\section*{Wall grains in a square pilot ingot: angle from yield}

\subsection*{What I have and what I want}

Five silicon ingots were cast on monocrystalline seeds in one square crucible of inner width $W=$ 38 cm, each to a different height $H_i$. Parasitic grains start at the four walls and advance into the monocrystal. For each ingot I have the fraction $Y_i$ of the volume that stayed monocrystalline. I want the angle $\phi$ between the vertical and the boundary of the wall grains, and a check on whether these grains really start at the walls. The readings are made for the exercise and rounded as data are:

\begin{center}
\begin{tabular}{ccc}
ingot & $H_i$ (cm) & $Y_i$ (\%)\\ \hline
1 & 10 & 82.6\\
2 & 16 & 71.7\\
3 & 24 & 61.6\\
4 & 32 & 51.7\\
5 & 40 & 42.4
\end{tabular}
\end{center}

Each $Y_i$ carries an independent error of zero mean and standard uncertainty $u_Y=$ 0.8 percentage points. The width has the standard uncertainty $u_W=$ 0.2 cm, common to all five ingots. I take the heights as free of error. In the formulas $Y$ and $u_Y$ are fractions of one.

\subsection*{Premises of the model}

Height $z$ is counted upwards from the seed surface. The interface between solid and melt is concave seen from the melt: it stands higher at the walls than in the middle. I assume that the grain boundary grows along the local normal of the interface, and that the interface has the same tilt $\theta$ wherever the boundary meets it, at every height, wall and ingot.

Near a wall, let $x$ be the distance from that wall and $z=h(x)$ the interface, with $h'=-\tan\theta$ at the boundary. The upward normal is parallel to $(-h',1)=(\tan\theta,1)$ in the $(x,z)$ plane. It leans away from the wall by $\theta$, so $\phi=\theta$: the angle I infer from the yield is also the tilt of the interface at the boundary.

At height $z$ the wall grains fill a strip of thickness $z\tan\phi$ along each wall. What remains is a square of side $W-2z\tan\phi$, as long as this is positive.

\subsection*{Forward relation}

I define
\begin{equation}
\kappa=\frac{\tan\phi}{W},\qquad s=\kappa H=\frac{H\tan\phi}{W}.
\end{equation}
With $v=z/H$, the monocrystalline share of the cross-section is $(1-2sv)^2$. For $s\le 1/2$ the square survives up to the top, and the volume fraction is
\begin{equation}
Y=\int_0^1(1-2sv)^2\,dv=1-2s+\frac{4s^2}{3}.
\label{eq:yield}
\end{equation}
For $s>1/2$ the square closes at $v=1/(2s)$, and the integral stops there:
\begin{equation}
Y=\int_0^{1/(2s)}(1-2sv)^2\,dv=\frac{1}{6s}.
\label{eq:closed}
\end{equation}
Both expressions fall with increasing $s$, and both equal $1/3$ at $s=1/2$. Hence $Y>1/3$ means $s<1/2$. My lowest reading, reduced by three standard uncertainties, is still above $1/3$, so I use \eqref{eq:yield} for all five ingots.

\subsection*{Inverting one reading}

Equation \eqref{eq:yield} is quadratic in $s$. The root with $s\le1/2$ is
\begin{equation}
s=\frac34(1-\rho),\qquad \rho=\sqrt{\frac{4Y-1}{3}}.
\label{eq:inverse}
\end{equation}
The other root, with $+\rho$, exceeds $3/4$ and is excluded. From \eqref{eq:inverse} also $\rho=1-4s/3$. Differentiation gives
\begin{equation}
\frac{ds}{dY}=-\frac{1}{2\rho},\qquad
\frac{d^2s}{dY^2}=\frac{1}{3\rho^3}.
\end{equation}
Each ingot therefore yields its own estimate of $\kappa$, with a standard uncertainty to first order in the error of $Y_i$:
\begin{equation}
\kappa_i=\frac{s_i}{H_i},\qquad u_i=\frac{u_Y}{2\rho_iH_i}.
\label{eq:single}
\end{equation}

\begin{center}
\begin{tabular}{cccc}
ingot & $s_i$ & $\kappa_i$ (m$^{-1}$) & $u_i$ (m$^{-1}$)\\ \hline
1 & 0.093 & 0.927 & 0.046\\
2 & 0.158 & 0.989 & 0.032\\
3 & 0.226 & 0.942 & 0.024\\
4 & 0.303 & 0.945 & 0.021\\
5 & 0.389 & 0.972 & 0.021
\end{tabular}
\end{center}

I check the linear propagation with the next term. A zero-mean error of variance $u_Y^2$ shifts the mean of $s$ by $\tfrac12u_Y^2\,d^2s/dY^2=u_Y^2/(6\rho^3)$. Divided by the standard uncertainty $u_Y/(2\rho)$ of $s$, this is $u_Y/(3\rho^2)$. The ratio is largest for the smallest $\rho$, which belongs to ingot 5, and there it is 1.1\%. I keep the first-order uncertainties.

\subsection*{Combining the five ingots}

I look for weights $c_i$ with $\sum c_i=1$ that minimise the variance $\sum c_i^2u_i^2$ of $\sum c_i\kappa_i$. With a Lagrange multiplier the condition is $c_iu_i^2=\text{const}$, so $c_i\propto1/u_i^2\propto\rho_i^2H_i^2$. Since $\kappa_i=s_i/H_i$,
\begin{equation}
\bar\kappa=\frac{\sum\rho_i^2H_is_i}{\sum\rho_i^2H_i^2},\qquad
u_\kappa=\frac{u_Y}{2\sqrt{\sum\rho_i^2H_i^2}}.
\label{eq:mean}
\end{equation}
The weights contain the readings through $\rho_i$. A change of the weights multiplies the differences $\kappa_i-\bar\kappa$, which are themselves of the order of the errors, so its effect is of second order.

The numbers are $\bar\kappa=$ 0.957 m$^{-1}$ and $u_\kappa=$ 0.011 m$^{-1}$.

Do the five estimates agree with one another? The sum
\begin{equation}
\chi^2=\sum_i\frac{(\kappa_i-\bar\kappa)^2}{u_i^2}
\end{equation}
has the expectation 4 to first order, if the model holds and the errors are as stated: five readings less one fitted parameter. I find $\chi^2=$ 2.64, below the expectation. The scatter gives me no reason to reject a common $\kappa$.

As a cross-check I skip the inversion and fit \eqref{eq:yield} directly to the readings. With $t=\tan\phi$ I minimise
\begin{equation}
S(t)=\frac{1}{u_Y^2}\sum_i\left[Y_i-1+\frac{2H_it}{W}-\frac{4H_i^2t^2}{3W^2}\right]^2 .
\label{eq:direct}
\end{equation}
The minimum lies at $t=$ 0.3637, against $W\bar\kappa=$ 0.3636 from \eqref{eq:mean}. The difference is less than a tenth of $Wu_\kappa$. The curvature at the minimum gives the uncertainty $\sqrt{2/S''}$, which agrees with $Wu_\kappa$ within two per cent.

\subsection*{The angle and its uncertainty}

The readings fix $\kappa$ without any use of $W$. The width enters when I convert to an angle:
\begin{equation}
\phi=\arctan(W\bar\kappa),\qquad
u_\phi=\frac{\sqrt{(Wu_\kappa)^2+(\bar\kappa u_W)^2}}{1+(W\bar\kappa)^2}.
\label{eq:angle}
\end{equation}
The two terms add in quadrature because the error of $W$ is independent of the errors of the readings. The result is in radians; in degrees,
\begin{center}
$\phi=$ 20.0$^\circ$ with $u_\phi=$ 0.24$^\circ$.
\end{center}
The readings alone contribute 0.22$^\circ$ and the width 0.10$^\circ$. Under the premise on the growth direction, the interface is tilted by this same angle at the grain boundary.

\subsection*{An error shared by all readings}

Suppose the monocrystalline part is outlined too generously, so that every $Y_i$ is too large by the same $\delta$. Each $\kappa_i$ shifts by $-\delta/(2\rho_iH_i)$. With the weights held fixed, the mean shifts by
\begin{equation}
\Delta\kappa=-\frac{\delta}{2}\,\frac{\sum\rho_iH_i}{\sum\rho_i^2H_i^2}.
\label{eq:shared}
\end{equation}
For an assumed $\delta$ of 0.5 percentage points the angle moves by -0.29$^\circ$. This exceeds the whole $u_\phi$ found above, although $\delta$ is smaller than $u_Y$. Repeating the same set of castings $n$ times divides the independent part $u_\kappa$ by $\sqrt n$, since the sum under the root in \eqref{eq:mean} grows by the factor $n$. In \eqref{eq:shared} both sums grow by $n$, and the shift stays. For my data set the outlining rule therefore deserves a check before I order more castings.

\subsection*{Do the grains start at the walls?}

So far the monocrystal fills the whole base. I now allow a margin $g$ along each wall that the seed fails to cover. The side of the monocrystalline square becomes $W-2g-2z\tan\phi$. With $\epsilon=g/W$, and with the square still open at the top,
\begin{equation}
Y=\int_0^1(1-2\epsilon-2sv)^2\,dv=(1-2\epsilon)^2-2(1-2\epsilon)s+\frac{4s^2}{3}.
\end{equation}
At $\epsilon=0$ the derivative is $\partial Y/\partial\epsilon=-4(1-s)$. If I nevertheless invert with \eqref{eq:inverse}, the apparent $s$ is too large by $2\epsilon(1-s)/\rho$ to first order in $\epsilon$. The individual estimates then obey
\begin{equation}
\kappa_i=\kappa+g\,m_i,\qquad m_i=\frac{2(1-s_i)}{\rho_iWH_i}.
\label{eq:margin}
\end{equation}
I evaluate $m_i$ with the $s_i$ and $\rho_i$ of the readings. Their errors enter multiplied by $g$, which is of second order when $g$ is no larger than its own uncertainty; I check this below.

Equation \eqref{eq:margin} is a straight line in $m_i$ with slope $g$ and intercept $\kappa$. Let $w_i=1/u_i^2$ and $\bar m=\sum w_im_i/\sum w_i$. Weighted least squares gives
\begin{equation}
\hat g=\frac{\sum w_i(m_i-\bar m)\kappa_i}{D},\qquad
D=\sum w_i(m_i-\bar m)^2,\qquad u_g=\frac{1}{\sqrt D},
\end{equation}
and the intercept $\hat\kappa=\bar\kappa-\hat g\bar m$. The covariance of $\bar\kappa$ and $\hat g$ is $\sum w_i(m_i-\bar m)/(D\sum w_i)=0$, so
\begin{equation}
u_{\hat\kappa}^2=u_\kappa^2+\bar m^2u_g^2.
\label{eq:inflate}
\end{equation}

I obtain $\hat g=$ −0.29 mm with $u_g=$ 1.2 mm. The magnitude of $\hat g$ is below $u_g$, as the first-order treatment required, and a start at the walls is compatible with the readings. The estimate is negative, which a margin cannot be. After minimisation over $\kappa$ the weighted sum of squares is a parabola in $g$ with its vertex at $\hat g<0$. Under the condition $g\ge0$ its least value therefore lies at $g=0$, and this brings me back to \eqref{eq:mean}.

The freedom has a price. With $g$ left free and $W$ held at its stated value, the angle is 20.1$^\circ$ with an uncertainty of 0.57$^\circ$. The uncertainty of $\kappa$ has more than doubled, by the second term in \eqref{eq:inflate}. The smaller $u_\phi$ in \eqref{eq:angle} thus rests on the premise $g=0$, which the readings permit but do not prove.

\subsection*{Which height tells most about the angle?}

For a single ingot, \eqref{eq:single} gives the relative uncertainty
\begin{equation}
\frac{u_i}{\kappa}=\frac{u_Y}{2\rho s}=\frac{u_Y}{2s-8s^2/3}.
\end{equation}
The denominator has its maximum where $2-16s/3=0$, at $s=3/8$, and its value there is also $3/8$. Beyond closure, \eqref{eq:closed} gives $s\,|dY/ds|=1/(6s)<1/3$, which is less than $3/8$. At fixed $u_Y$ the most informative height is therefore
\begin{equation}
H_{\rm best}=\frac{3}{8\kappa},\qquad \left(\frac{u_i}{\kappa}\right)_{\rm min}=\frac{8u_Y}{3}.
\end{equation}
A low ingot has lost little to the wall grains, and its small loss is known with a large relative error. In a tall one the yield responds weakly to a further increase of $s$.

With $\bar\kappa$ inserted, $H_{\rm best}=$ 39.2 cm. Ingot 5 is the closest of my five. Five ingots at this height would give a relative uncertainty of $8u_Y/(3\sqrt5)=$ 0.95\%, against 1.2\% for the set I have. But at one height $m$ takes one value, $D$ vanishes, and $g$ cannot be separated from $\kappa$. The spread of heights is what allowed me to test the start at the walls.

\subsection*{Carrying the result to another height}

For a further casting in the same crucible, to $H=$ 36 cm, I put $s=\bar\kappa H$ into \eqref{eq:yield}. The uncertainty of the predicted yield is
\begin{equation}
u(Y)=\left(2-\frac{8s}{3}\right)H\,u_\kappa .
\end{equation}
This gives $Y=$ 46.9\% with $u(Y)=$ 0.4 percentage points. The error of $W$ does not appear: the yield depends on $\kappa$, and the readings determine $\kappa$ directly. Had I gone through $\phi$ and treated its uncertainty as independent of that of $W$, I would have counted an error that cancels.

The monocrystal would close at $H_{\rm c}=1/(2\bar\kappa)=$ 52.3 cm, with the uncertainty $H_{\rm c}u_\kappa/\bar\kappa=$ 0.62 cm. At that height the yield is $1/3$. Above it the monocrystalline volume stays at $W^2H_{\rm c}/3$, and every added centimetre of ingot is filled by wall grains. These two predictions use $g=0$, a boundary of constant slope and independent errors of the readings.

Height $H$ is varied in the plot of the yield, with $\bar\kappa=$ 0.957 m$^{-1}$ and $g=0$ held fixed; the curve follows \eqref{eq:yield} up to $H_{\rm c}$ and \eqref{eq:closed} above it. The five readings lie close to the curve, all of them below closure. At $H_{\rm c}$ the two branches join without a step or a kink, and the yield goes on falling.

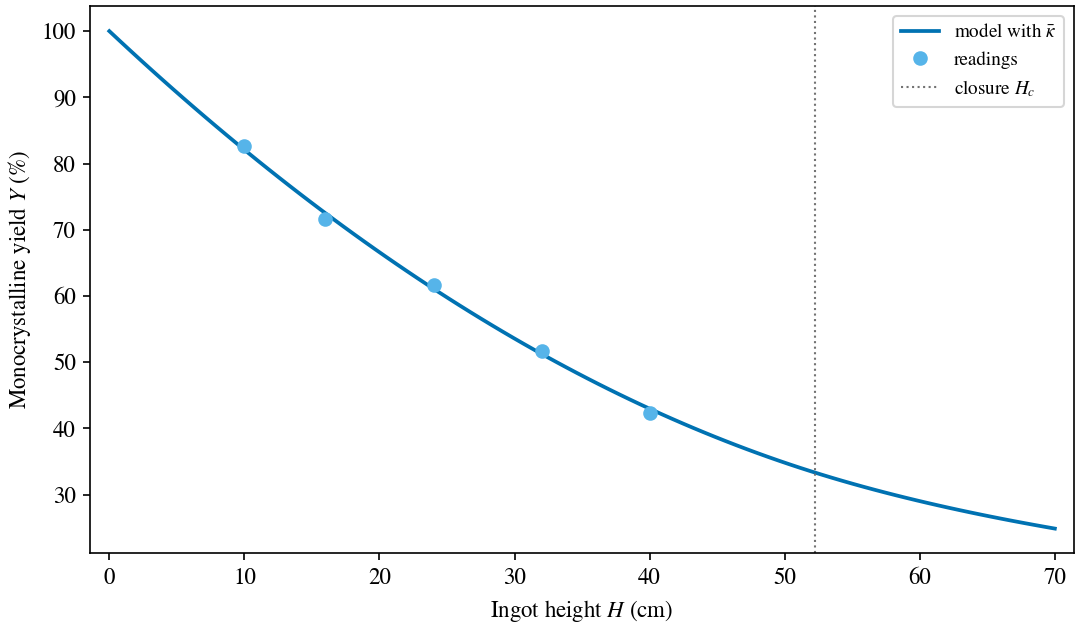

